## Problem

Heat enters a semi-infinite solid cylinder of radius $b$ and conductivity $k$ through a concentric disc of radius $a<b$ on its end face. The flux over the disc is uniform; the rest of the end face and the side wall are insulated. Derive the constriction resistance as a series, bound the error of its partial sums, and evaluate it for a regular array of hybrid-bond pads on a silicon wafer.

## Premises and conventions

1. Conduction is steady and follows Fourier's law with a constant scalar $k$. There are no heat sources inside the solid.
2. Cylindrical coordinates are used, with $z=0$ on the end face and $z>0$ in the solid. The field is axisymmetric, $T=T(r,z)$, and continuous down to $z=0$.
3. The total heat flow is $Q=\pi a^2q_0$. As $z\to0^+$, the flux $-k\,\partial T/\partial z$ tends in the mean-square sense to
$$q(r)=\begin{cases}q_0,&0\le r<a\\0,&a<r<b.\end{cases}$$
4. On the side wall, $\partial T/\partial r=0$ at $r=b$.
5. As $z\to\infty$, the sum $T+Qz/(\pi k b^2)$ stays bounded.

Write $s=a/b$, and let $\delta_1<\delta_2<\dots$ be the positive zeros of the Bessel function $J_1$. The constriction resistance is defined with the **mean** temperature of the source disc:
$$R_s=\frac{\langle T\rangle_{\rm disc}-T_0}{Q},$$
where $T_0$ is the value at $z=0$ of the straight line that $T$ approaches far from the source.

## Step 1. Radial functions

Let $\varphi_0=1$ and $\varphi_n(r)=J_0(\delta_n r/b)$ for $n\ge1$, with $\lambda_0=0$ and $\lambda_n=\delta_n/b$. Bessel's equation gives
$$\frac{d}{dr}\!\left(r\frac{d\varphi_n}{dr}\right)=-\lambda_n^2\,r\,\varphi_n .$$
Since $J_0'=-J_1$ and $J_1(\delta_n)=0$, each $\varphi_n$ has zero slope at $r=b$. By the Sturm–Liouville theorem for this equation, with regularity at $r=0$ and zero slope at $r=b$, the functions $\varphi_0,\varphi_1,\dots$ form a complete orthogonal set on $0<r<b$ with weight $r$.

Two integrals are needed. The recurrences $J_0'=-J_1$ and $J_1'=J_0-J_1/x$ give
$$\frac{d}{dx}\big[xJ_1\big]=xJ_0,\qquad
\frac{d}{dx}\left[\frac{x^2}{2}\big(J_0^2+J_1^2\big)\right]=xJ_0^2 .$$
In the second identity the derivative of the bracket is $x(J_0^2+J_1^2)+x^2(-J_0J_1+J_1J_0-J_1^2/x)$, which reduces to $xJ_0^2$. Substituting $x=\delta_n r/b$ and integrating,
$$\int_0^a\varphi_n\,r\,dr=\frac{ab}{\delta_n}J_1(\delta_n s),\qquad
\int_0^b\varphi_n^2\,r\,dr=\frac{b^2}{2}J_0(\delta_n)^2\qquad(n\ge1).$$

## Step 2. Equation for each coefficient

Define, for $n\ge1$,
$$c_n(z)=\frac{2}{b^2J_0(\delta_n)^2}\int_0^bT(r,z)\,\varphi_n(r)\,r\,dr,$$
and let $c_0(z)=(2/b^2)\int_0^bT\,r\,dr$, the mean temperature of the cross-section. Premises 1 and 2 give Laplace's equation,
$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial T}{\partial r}\right)+\frac{\partial^2T}{\partial z^2}=0 .$$
Multiply by $r\varphi_n$ and integrate over $r$. Two integrations by parts turn the radial term into
$$\left[r\varphi_n\frac{\partial T}{\partial r}-rT\frac{d\varphi_n}{dr}\right]_0^b+\int_0^bT\,\frac{d}{dr}\!\left(r\frac{d\varphi_n}{dr}\right)dr=-\lambda_n^2\int_0^bT\varphi_n\,r\,dr .$$
The bracket vanishes at $r=b$ because both slopes are zero there, and at $r=0$ because of the factor $r$. Hence
$$c_n''(z)=\lambda_n^2\,c_n(z),\qquad n=0,1,2,\dots$$

## Step 3. Solution for the coefficients

**Mean temperature, $n=0$.** Here $c_0''=0$. Averaging the flux over the end face gives $-k\,c_0'(0)=q_0s^2=Q/(\pi b^2)$, so
$$c_0(z)=T_0-\frac{Qz}{\pi k b^2}.$$

**Remaining coefficients, $n\ge1$.** The term $Qz/(\pi kb^2)$ in premise 5 is independent of $r$ and is orthogonal to $\varphi_n$. Therefore $c_n$ is bounded as $z\to\infty$, which excludes the growing exponential:
$$c_n(z)=A_n\,e^{-\delta_nz/b}.$$
These parts decay with $z$, so the far field is the line $c_0(z)$, and $T_0$ is the constant in the definition of $R_s$.

The end-face flux fixes $A_n$. Projecting $-k\,\partial T/\partial z=q(r)$ on $\varphi_n$,
$$k\,\frac{\delta_n}{b}A_n=\frac{2}{b^2J_0(\delta_n)^2}\;q_0\,\frac{ab}{\delta_n}J_1(\delta_ns),$$
and therefore
$$A_n=\frac{2q_0a}{k}\,\frac{J_1(\delta_ns)}{\delta_n^2J_0(\delta_n)^2}.$$

## Step 4. Mean over the source

By completeness,
$$T(r,0)=T_0+\sum_{n\ge1}A_nJ_0(\delta_nr/b)$$
with mean-square convergence. The disc average is an inner product with a bounded function, so it may be taken term by term. The average of one mode is
$$\frac{2}{a^2}\int_0^a\varphi_n\,r\,dr=\frac{2J_1(\delta_ns)}{\delta_ns}.$$
Consequently
$$\langle T\rangle_{\rm disc}-T_0=\frac{4q_0a}{ks}\sum_{n=1}^\infty\frac{J_1(\delta_ns)^2}{\delta_n^3J_0(\delta_n)^2}.$$
Division by $Q=\pi a^2q_0$ gives the result:
$$\boxed{R_s=\frac{4}{\pi k a s}\sum_{n=1}^{\infty}\frac{J_1(\delta_ns)^2}{\delta_n^3\,J_0(\delta_n)^2}},\qquad s=\frac ab .$$

The sum is dimensionless and $1/(ka)$ has the unit K/W. At $s=1$ every term vanishes because $J_1(\delta_n)=0$: a flux that is uniform over the whole end face has no constriction.

## Step 5. Bound on the truncated terms

Let $u(x)=\sqrt x\,J_1(x)$. Bessel's equation becomes
$$u''+p(x)\,u=0,\qquad p(x)=1-\frac{3}{4x^2},\qquad p'(x)=\frac{3}{2x^3}>0 .$$

**Denominator.** The function $u'^2+pu^2$ has derivative $p'u^2\ge0$, so it does not decrease. At $x=\delta_n$ it equals $g_n=\delta_nJ_0(\delta_n)^2$. Hence $g_n\ge g_1$.

**Numerator.** For $x<\sqrt3/2$, $p<0$, so $u$ is convex and rises from zero. Between $\sqrt3/2$ and $\delta_1$ it is concave, so it has one stationary point $x_*$ before $\delta_1$, given by $2x_*J_0(x_*)=J_1(x_*)$. Beyond $x_*$ the function $u^2+u'^2/p$ has derivative $-p'u'^2/p^2\le0$. Thus, for all $x>0$,
$$xJ_1(x)^2\le M=x_*J_1(x_*)^2 .$$

**Zeros.** Since $p<1$, Sturm's comparison theorem makes successive zeros of $J_1$ more than $\pi$ apart. With $\delta_1=$ 3.8317 $>\pi$, this gives $\delta_n>n\pi$.

Together these bounds give
$$\frac{J_1(\delta_ns)^2}{\delta_n^3J_0(\delta_n)^2}\le\frac{M}{g_1\,s\,\delta_n^3}<\frac{M}{g_1\,s\,\pi^3n^3}.$$
Since $\sum_{n>N}n^{-3}<\int_N^\infty x^{-3}dx=1/(2N^2)$,
$$0\le\sum_{n>N}\frac{J_1(\delta_ns)^2}{\delta_n^3J_0(\delta_n)^2}<\frac{M}{2g_1\,s\,\pi^3N^2}.$$
A partial sum therefore approaches $R_s$ from below, with a known largest error.

## Step 6. Check against the half-space

Hold $a$ fixed and let $b\to\infty$, so that $s\to0$. With $x_n=\delta_ns$ the result reads
$$kaR_s=\frac4\pi\sum_{n=1}^\infty\frac{s}{g_n}\,\frac{J_1(x_n)^2}{x_n^2}.$$
The large-argument forms of the Bessel functions give $g_n\to2/\pi$ and $\delta_{n+1}-\delta_n\to\pi$. The summand is controlled by $J_1(x)^2/x^2\le\min(1/4,\,M/x^3)$ and $g_n\ge g_1$. Any fixed number of initial terms contributes an amount proportional to $s$ at most, which vanishes in the limit. The sum is thus a Riemann sum with spacing $\pi s$:
$$\lim_{s\to0}kaR_s=\frac4\pi\cdot\frac1\pi\cdot\frac\pi2\int_0^\infty\frac{J_1(x)^2}{x^2}\,dx=\frac2\pi\int_0^\infty\frac{J_1(x)^2}{x^2}\,dx .$$
The recurrences of Step 1 verify the antiderivative
$$\frac{J_1^2}{x^2}=\frac{d}{dx}\left\{\frac23\Big[x\big(J_0^2+J_1^2\big)-J_0J_1\Big]-\frac{J_1^2}{3x}\right\}.$$
The brace vanishes at $x=0$ and tends to $4/(3\pi)$ at infinity, because $x(J_0^2+J_1^2)\to2/\pi$. Hence
$$\lim_{s\to0}R_s=\frac{8}{3\pi^2ka},$$
the mean-temperature resistance of a uniform-flux disc on a half-space.

## Step 7. Layer of finite thickness

Let the cylinder end at $z=t$ on an isothermal base, which replaces premise 5. A constant base temperature is orthogonal to $\varphi_n$, so $c_n(t)=0$ for $n\ge1$. With the same end-face flux,
$$c_n(z)=A_n\,\frac{\sinh[\delta_n(t-z)/b]}{\cosh(\delta_nt/b)} .$$
Each term of the series is therefore multiplied by $\tanh(\delta_nt/b)$, when $T_0$ is read as the intercept $c_0(0)$ of the mean-temperature line. All terms are non-negative, the smallest factor belongs to $n=1$, and $1-\tanh y<2e^{-2y}$. The constriction resistance is reduced by a fraction smaller than $2e^{-2\delta_1t/b}$.

## Numerical illustration: hybrid-bond pads on silicon

**Model.** Identical circular pads of radius $a=$ 2.5 µm form an unbounded square array of pitch 10 µm on a silicon wafer of thickness $t=$ 50 µm with an isothermal base. All heat enters through the pads, with equal and uniform flux, at 100 W/cm² averaged over the wafer area. By reflection symmetry no heat crosses the planes midway between pads, so each pad feeds its own square cell. The model replaces this square by a circle of equal area:
$$b=\frac{\text{pitch}}{\sqrt\pi}.$$
This gives $b=$ 5.64 µm and $s=$ 0.443. The conductivity of silicon is the compiled value $k=$ 130 W/(m K) (Ioffe Institute, temperature not stated), taken as constant.

**Zeros.** McMahon's expansion for the $n$th zero of $J_1$ begins with $\beta_n-3/(8\beta_n)$, where $\beta_n=(n+\tfrac14)\pi$. One Newton step from this value gives each $\delta_n$ used. Over the first 60 zeros, the sum of the residuals $|J_1(\delta_n)|$ is 2 × 10⁻⁹.

**Series.** The first 60 terms add up to 0.0417. By Step 5 the omitted terms amount to less than a fraction 2.7 × 10⁻⁴ of this sum. The dimensionless resistance is
$$kaR_s=\frac{4}{\pi s}\sum_n\frac{J_1(\delta_ns)^2}{\delta_n^3J_0(\delta_n)^2},$$
with the value 0.120. Therefore $R_s=$ 368 K/W per pad.

The constriction resistance falls steadily as the source fills more of the end face, from below the half-space limit $8/(3\pi^2)$ to zero at $s=1$. Plotted is $kaR_s$ of the semi-infinite cylinder against $s=a/b$, from the first 15 terms of the series with the zeros taken from the two-term McMahon expansion. The vertical line marks the pad array at $s=$ 0.443.

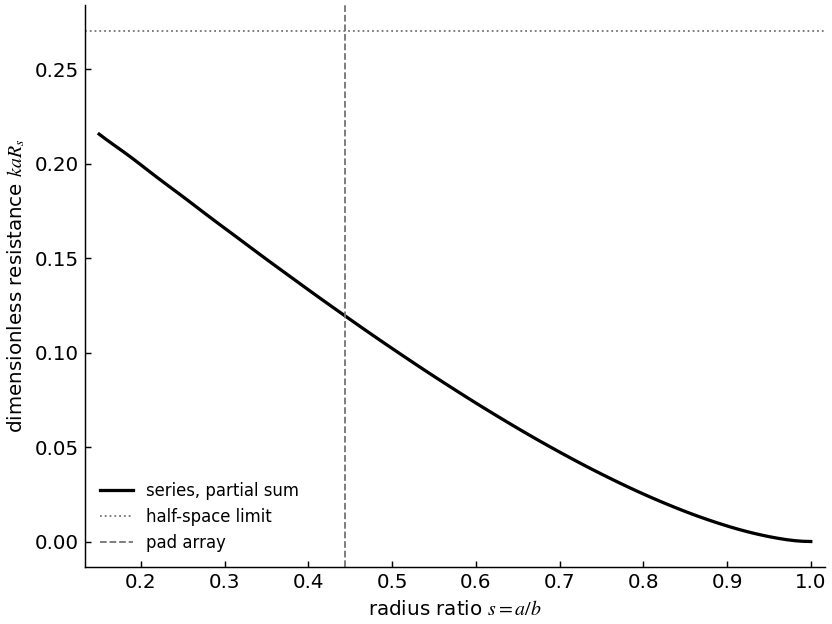

By Step 7 the finite wafer thickness lowers this by a fraction smaller than 6.4 × 10⁻³⁰.

**Temperature rise.** Each pad carries the heat of one cell, $Q=$ 1.00 × 10⁻⁴ W. The mean pad temperature exceeds the intercept $T_0$ by
$$\langle T\rangle_{\rm disc}-T_0=QR_s,$$
which is 0.0368 K.

**Equivalent layer.** A silicon layer of thickness $\ell$ crossed by uniform flux has the resistance $\ell/(\pi kb^2)$ per cell. Setting this equal to $R_s$ gives $\ell=\pi kb^2R_s=$ 4.79 µm. In this model, the constriction at the pads adds the same temperature drop as that thickness of silicon.